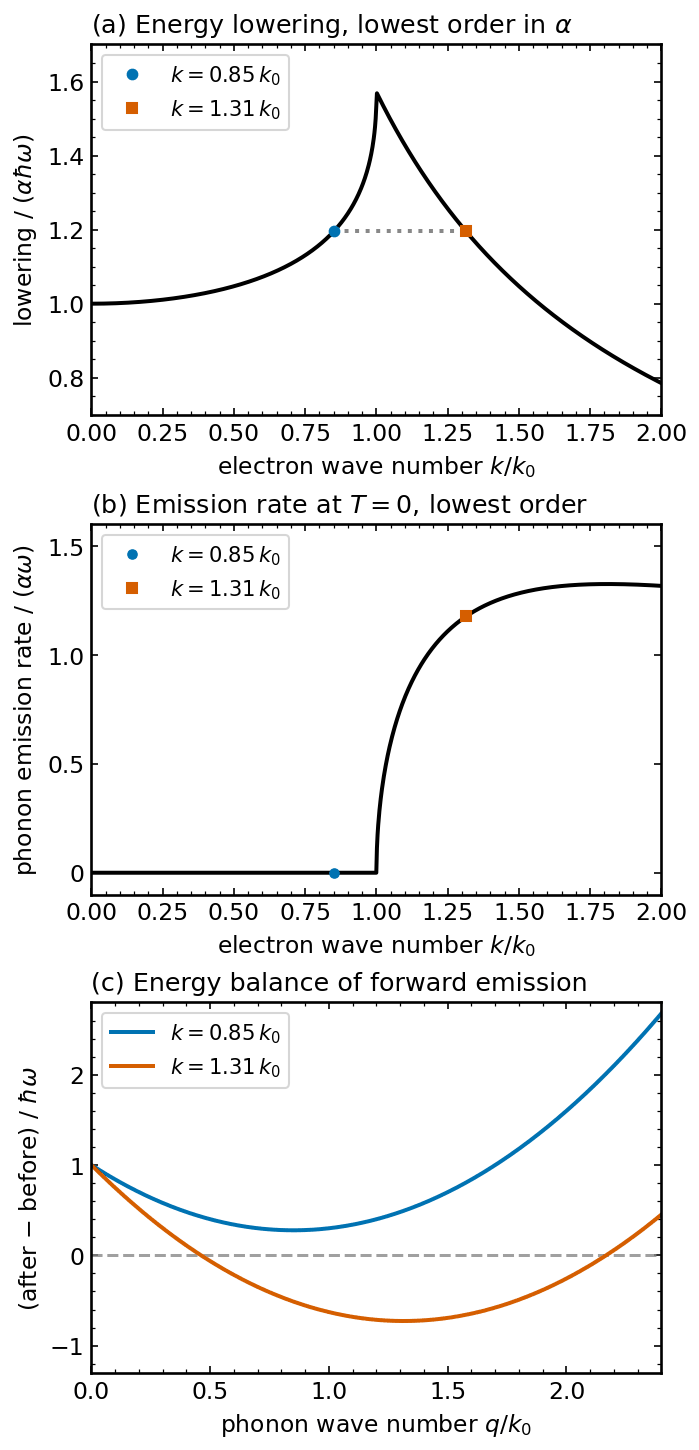

**Exercise.** An electron in a polar crystal couples to optical phonons of fixed energy $\hbar\omega$. The curves are for the Fröhlich model in lowest order in the coupling constant $\alpha$, at $T=0$. At wave number $k_0$, the bare electron has kinetic energy $\hbar\omega$. Panel (c) compares bare energies before and after emission of a phonon with wave number $q$ along the electron's motion.

The two marked states have equal energy lowering in (a).

1. Use (c) to decide whether each state can decay by emitting one phonon in any direction.
2. For any state that can decay, find the emission angle of a phonon with $q=k_0$.
3. How can the lowering be equal if the energy balances differ?

**Solution.**

1. Real emission needs a balance of zero. Turning the phonon away from the forward direction by an angle $\theta$ adds
$$\Delta=2\,\frac{kq}{k_0^2}(1-\cos\theta)\ge 0$$
to the plotted balance, in units of $\hbar\omega$. Forward emission is therefore the cheapest at each $q$. The blue curve never reaches the dashed line, so no direction can help: this state is stable against emission. The orange curve dips below the line, so its state can decay. Between its two crossings, a suitable angle lifts the balance back to exactly zero.

2. At $q=k_0$, the orange curve reads about $-0.6$. The angle must supply the missing $0.6$:
$$2(1.31)(1-\cos\theta)\approx0.6,\qquad \cos\theta\approx0.77,\qquad \theta\approx40^\circ.$$

3. The lowering comes from virtual phonons, which need not conserve energy. Each contributes with a weight divided by its energy balance. For the blue state, every balance is positive, so every contribution lowers the energy. For the orange state, phonons with a negative balance raise it, and (a) shows only the net result. Equal lowering can thus belong to a stable state and a decaying one; the emission rates in (b) separate them.

Timing: the calculation behind this needed 0.07 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
